# Full conversion time of a metal sphere in a transient liquid paste

## Problem

A metal sphere of initial radius $r_0$ lies in the liquid of a transient liquid phase paste at constant temperature. Metal and liquid react to form a solid compound, which grows as a shell around the shrinking core. Each unit volume of metal consumed gives $z$ volumes of compound. Diffusion through the shell controls the reaction, with a rate constant $k$ defined below.

**(a)** By following the motion of the core surface, show that the metal is used up at the time

$$t_c=\frac{r_0^2}{k}\,F(z),\qquad F(z)=\frac{z-z^{2/3}}{2(z-1)}. \tag{1}$$

**(b)** Derive the same result by a balance at fixed radii, without solving for the concentration profile or the motion of the core surface.

**(c)** Find the limits of $F$, compare with a flat layer, and evaluate the result for a model of Ag spheres in liquid Sn.

**(d)** State what each route assumes.

## Premises and common starting point

Call the metal M and the reacting element of the liquid B. The radial coordinate $r$ is measured from the centre of the particle. The core has radius $r_1(t)$ and volume $V_1=\tfrac43\pi r_1^3$, and the outer surface of the shell has radius $r_2(t)$.

**P1. Geometry.** The shell is a single dense compound, concentric with the core and in contact with it. There is no shell at $t=0$, so $r_1(0)=r_2(0)=r_0$. Liquid surrounds the particle until conversion is complete.

**P2. Volume.** All consumed metal stays in the shell, and none dissolves in the liquid. Metal and compound have constant densities, so $z$ is constant. We take $z>1$ unless stated otherwise.

**P3. Transport.** B is the mobile species in the shell. Its flux relative to the compound obeys Fick's law with a constant diffusivity $D$. Local equilibrium fixes its number density in the compound at $c_1$ on the core side and $c_2$ on the liquid side, with $\Delta c=c_2-c_1>0$.

**P4. Quasi-steady state.** The shell is treated as neither storing nor releasing the diffusing B. At a given instant the same diffusive current therefore crosses every concentric sphere within the shell. This current reacts at the core surface, where $\nu$ atoms of B are used per atom of M.

By P2 the volume of the shell is $z$ times the volume lost by the core, $r_2^3-r_1^3=z\,(r_0^3-r_1^3)$. Hence

$$r_2^3=z r_0^3-(z-1)\,r_1^3. \tag{2}$$

Setting $r_1=0$ gives the final radius of the particle, $R=z^{1/3}r_0$.

Define the reduced concentration $u=(c-c_1)/\Delta c$, which is 0 at $r_1$ and 1 at $r_2$. By P3 the inward current of B atoms through a sphere of radius $r$ in the shell is $I=4\pi r^2D\,\Delta c\,\partial u/\partial r$. If $\Omega$ is the volume per atom of the metal, each arriving B atom removes the core volume $\Omega/\nu$. The rate of loss of core volume is then $Q=\Omega I/\nu$, or

$$Q(t)\equiv-\frac{dV_1}{dt}=4\pi k\,r^2\,\frac{\partial u}{\partial r}\quad(r_1<r<r_2),\qquad k\equiv\frac{D\,\Omega\,\Delta c}{\nu}. \tag{3}$$

The constant $k$ has the dimension of a diffusivity. By P4, $Q$ is independent of $r$, so $\partial u/\partial r$ has one sign across the shell. Since $u$ rises from 0 to 1, this sign is positive and $Q>0$. The core therefore shrinks monotonically, and by (2) the outer surface moves monotonically outward.

Both routes start from (2) and (3), and neither uses a result of the other.

## (a) Route 1: integrating the motion of the core surface

**Step 1. Concentration profile.** At a fixed time, (3) gives $\partial u/\partial r=Q/(4\pi k r^2)$. Integration from the core surface, where $u=0$, yields

$$u(r,t)=\frac{Q}{4\pi k}\left(\frac1{r_1}-\frac1r\right).$$

**Step 2. Rate law.** The condition $u=1$ at $r=r_2$ fixes $Q$:

$$Q=\frac{4\pi k}{1/r_1-1/r_2}=4\pi k\,\frac{r_1r_2}{r_2-r_1}. \tag{4}$$

**Step 3. Equation of motion.** Since $Q=-4\pi r_1^2\,dr_1/dt$, the variables in (4) separate:

$$k\,dt=-\,r_1^2\left(\frac1{r_1}-\frac1{r_2}\right)dr_1=-\,r_1\,dr_1+\frac{r_1^2}{r_2}\,dr_1. \tag{5}$$

Because $r_1\le r_2$, the magnitude of $k\,dt/dr_1$ is at most $r_1$. The core thus vanishes in a finite time, and the divergence of (4) at the start, where $r_2=r_1$, leaves the integral for $t$ finite.

**Step 4. Removing the mixed term.** Differentiating (2) gives $r_2^2\,dr_2=-(z-1)\,r_1^2\,dr_1$. Therefore

$$\frac{r_1^2}{r_2}\,dr_1=-\frac{r_2\,dr_2}{z-1},$$

and (5) becomes a sum of two total differentials:

$$k\,dt=-\,r_1\,dr_1-\frac{r_2\,dr_2}{z-1}.$$

**Step 5. Integration.** With $r_1=r_2=r_0$ at $t=0$,

$$kt=\frac{r_0^2-r_1^2}{2}-\frac{r_2^2-r_0^2}{2(z-1)}. \tag{6}$$

Let $X=1-(r_1/r_0)^3$ be the converted fraction of the metal. Then $r_1=r_0(1-X)^{1/3}$, and (2) gives $r_2=r_0\,[1+(z-1)X]^{1/3}$. In these terms (6) reads

$$t(X)=\frac{r_0^2}{2k(z-1)}\left\{z-(z-1)(1-X)^{2/3}-\left[1+(z-1)X\right]^{2/3}\right\}. \tag{7}$$

**Step 6. Complete conversion.** At $X=1$ the second term in the braces vanishes and the third equals $z^{2/3}$. Hence

$$\boxed{t_c=\frac{r_0^2\,\left(z-z^{2/3}\right)}{2k\,(z-1)}}$$

which is (1).

## (b) Route 2: balance at fixed radii

This route integrates over time first, at a fixed radius, and over the radius afterwards.

**Step 1. An identity that holds at each instant.** On the fixed interval $0<r<R$ define $g(r,t)=\partial u/\partial r$ where $r$ lies in the shell, and $g=0$ where $r$ lies in the core or in the liquid. The shell lies within this interval throughout the reaction, and $u$ rises by 1 across it. Thus

$$\int_0^R g(r,t)\,dr=1\qquad(0<t<t_c). \tag{8}$$

**Step 2. The conversion time as a radial integral.** Integrate (8) over time from 0 to $t_c$. The right side gives $t_c$. Since $g\ge0$, Tonelli's theorem allows the order of integration on the left to be exchanged:

$$t_c=\int_0^R G(r)\,dr,\qquad G(r)\equiv\int_0^{t_c}g(r,t)\,dt. \tag{9}$$

**Step 3. Finding $G$ by conservation.** The inner surface of the shell moves inward and the outer surface moves outward. A fixed sphere of radius $r$ therefore enters the shell at some time $t_*(r)$ and stays in it until $t_c$. Before $t_*$ we have $g=0$. After $t_*$, (3) gives $g=-(dV_1/dt)/(4\pi kr^2)$. As $r$ is fixed and $V_1(t_c)=0$,

$$G(r)=\frac{V_1(t_*)-V_1(t_c)}{4\pi kr^2}=\frac{V_*(r)}{4\pi kr^2}. \tag{10}$$

Here $V_*(r)$ is the core volume that remains when the sphere of radius $r$ enters the shell. Equation (10) states that the B which diffuses through this sphere is the amount needed to convert that remaining core. The entry time $t_*$ has dropped out, and $V_*$ follows from geometry.

**Step 4. Radii inside the original particle.** A sphere with $r<r_0$ enters the shell when the core surface passes it, at $r_1=r$. Then

$$V_*=\frac43\pi r^3,\qquad G(r)=\frac{r}{3k}.$$

**Step 5. Radii outside the original particle.** A sphere with $r_0<r<R$ enters the shell when the outer surface passes it, at $r_2=r$. By (2) the core then has $r_1^3=(R^3-r^3)/(z-1)$, so

$$V_*=\frac43\pi\,\frac{R^3-r^3}{z-1},\qquad G(r)=\frac{R^3-r^3}{3k(z-1)\,r^2}.$$

Since $R^3-r_0^3=(z-1)r_0^3$, the two expressions for $G$ agree at $r=r_0$.

**Step 6. The two integrals.** The inner region contributes

$$t_{\rm in}=\int_0^{r_0}\frac{r}{3k}\,dr=\frac{r_0^2}{6k}.$$

The outer region contributes

$$t_{\rm out}=\frac{1}{3k(z-1)}\left[R^3\left(\frac1{r_0}-\frac1R\right)-\frac{R^2-r_0^2}{2}\right].$$

With $R^3=zr_0^3$ and $R^2=z^{2/3}r_0^2$, this is

$$t_{\rm out}=\frac{r_0^2}{6k}\,\frac{2z-3z^{2/3}+1}{z-1}.$$

These two terms are the contributions of two regions of space to the integral (9), and both accumulate throughout the reaction.

**Step 7. Sum.** Over a common denominator,

$$t_c=t_{\rm in}+t_{\rm out}=\frac{r_0^2}{6k}\,\frac{(z-1)+2z-3z^{2/3}+1}{z-1},$$

so that

$$\boxed{t_c=\frac{r_0^2\,\left(z-z^{2/3}\right)}{2k\,(z-1)}}$$

in agreement with Route 1.

## (c) Limits and numerical example

**Limits.** Put $s=z^{1/3}$. Then $z-z^{2/3}=s^2(s-1)$ and $z-1=(s-1)(s^2+s+1)$, so

$$F=\frac{1}{2\left(1+s^{-1}+s^{-2}\right)}.$$

The denominator falls as $s$ grows. Thus $F$ increases monotonically from $1/6$ at $z\to1$ to $1/2$ at $z\to\infty$, and for $z>1$

$$\frac{r_0^2}{6k}<t_c<\frac{r_0^2}{2k}.$$

**Flat layer.** On a flat surface, consuming a depth $x$ of metal produces a layer of thickness $h=zx$. The reduced gradient is $1/h$, so the metal volume lost per unit area and time is $dx/dt=k/(zx)$. Integration gives $x^2=2kt/z$, or $h^2=2zkt$. A parabolic constant $K$ defined by $h^2=Kt$ is therefore related to $k$ by $K=2zk$.

Consuming a depth $r_0$ of flat metal takes $t_{\rm flat}=zr_0^2/(2k)$, and

$$\frac{t_c}{t_{\rm flat}}=\frac{2F}{z}=\frac{1}{s\,(1+s+s^2)}.$$

For $z>1$ this ratio is below $1/3$.

**Example.** Take Ag spheres of diameter 10 µm, so that $r_0$ is 5.0 µm, in liquid Sn at 260 °C. Model the shell as a single compound with an assumed volume ratio $z$ of 1.5 and an assumed rate constant $k$ of 3 × 10⁻¹⁵ m²/s at this temperature. The following values are results of this model, not measured properties of the Ag–Sn system.

The factor $F$ is 0.1896, and the final radius $R$ is 5.72 µm. Route 1 gives the course of the reaction through (7):

| Converted fraction $X$ | Core radius $r_1$ (µm) | Outer radius $r_2$ (µm) | Time (s) |
|---|---|---|---|
| 0.25 | 4.54 | 5.20 | 46 |
| 0.5 | 3.97 | 5.39 | 205 |
| 0.9 | 2.32 | 5.66 | 927 |
| 1 | 0 | 5.72 | 1580 |

The conversion of the metal that remains at a converted fraction of 0.9 takes 41 % of the total time.

Equation (7) of Route 1 is plotted as the time needed to reach a converted fraction $X$, with $r_0$ = 5.0 µm and $k$ = 3 × 10⁻¹⁵ m²/s, for the example's $z$ = 1.5, for $z=5$ and for the limits $z\to1$ and $z\to\infty$. Every curve steepens sharply as $X$ approaches 1, so the last of the metal takes a disproportionate share of the time. The limiting curves end at $r_0^2/(6k)$ = 1389 s and $r_0^2/(2k)$ = 4167 s, and the example, with $t_c$ = 1580 s, lies close to the lower one.

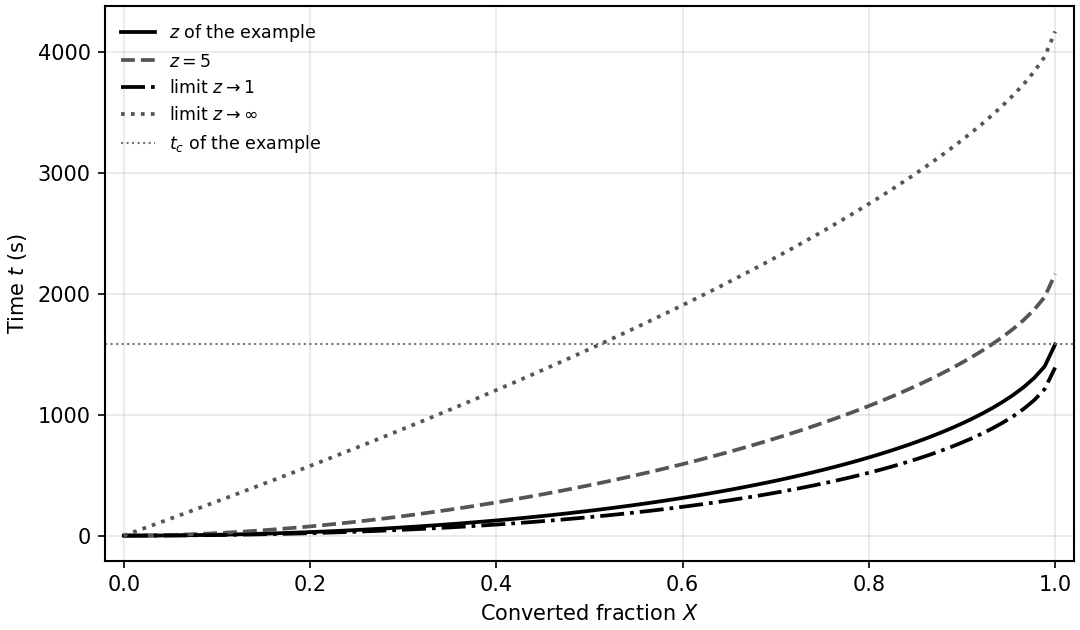

Route 2 gives 1389 s for $t_{\rm in}$ and 191 s for $t_{\rm out}$. Their sum is the same full conversion time, **1580 s**. A flat surface would need 6250 s to lose the depth $r_0$.

Since $t_c\propto r_0^2$, halving the diameter divides the conversion time by four. The largest diameter that is fully converted within a hold time $t_h$ is $2\sqrt{kt_h/F}$. For a hold of 600 s in this model it is 6.16 µm.

## (d) What each route assumes

**Both routes** rest on P1 to P4: a dense concentric shell with a lasting supply of liquid, a constant volume ratio with no loss of metal to the liquid, Fickian transport between fixed interface concentrations, and a quasi-steady current. Their agreement checks the calculation within these premises.

**Route 1** needs the instantaneous rate as an explicit function of the two radii. It obtains this function, equation (4), from the concentration profile. From Step 3 onward it uses (2), (4) and the initial condition alone, so it applies to any process that obeys these. It proves that $t_c$ is finite and gives the whole history $t(X)$.

No step of Route 1 depends on the sign of $z-1$, and (2) gives $r_2>r_1$ for any $z>0$ once some metal has reacted. Route 1 therefore establishes (1) for $0<z<1$ as well. For $z=1$ the outer radius stays at $r_0$, and direct integration of (5) gives $r_0^2/(6k)$, which is the limit of (1).

**Route 2** needs the local law (3) at every radius in the shell, the unit rise of $u$ across the shell, and the volume relation (2). It uses neither the explicit profile nor the rate law (4). It takes as a premise that the core vanishes at some time $t_c$, and it yields that time without giving $t(X)$.

Route 2 also needs each fixed sphere to enter the shell once and then remain in it, and it needs the shell to stay within $r\le R$. Both conditions follow from $Q>0$ together with $z>1$, so this route, as written, covers $z>1$.

**Constancy of $k$** is used at one point in each route. In Route 1 it turns the integral of $k\,dt$ in (5) into $kt$. In Route 2 it takes $k$ outside the time integral in (10). If $k$ varies with time while $z$ stays constant and (3) holds at each instant, the right side of (5) is unchanged. In Route 2, multiplying (8) by $k(t)$ before integrating gives the integrand $kg=Q/(4\pi r^2)$ within the shell, whose time integral is again $V_*/(4\pi r^2)$. Both routes then give the same condition for complete conversion:

$$\int_0^{t_c}k(t)\,dt=\frac{r_0^2\,\left(z-z^{2/3}\right)}{2(z-1)}.$$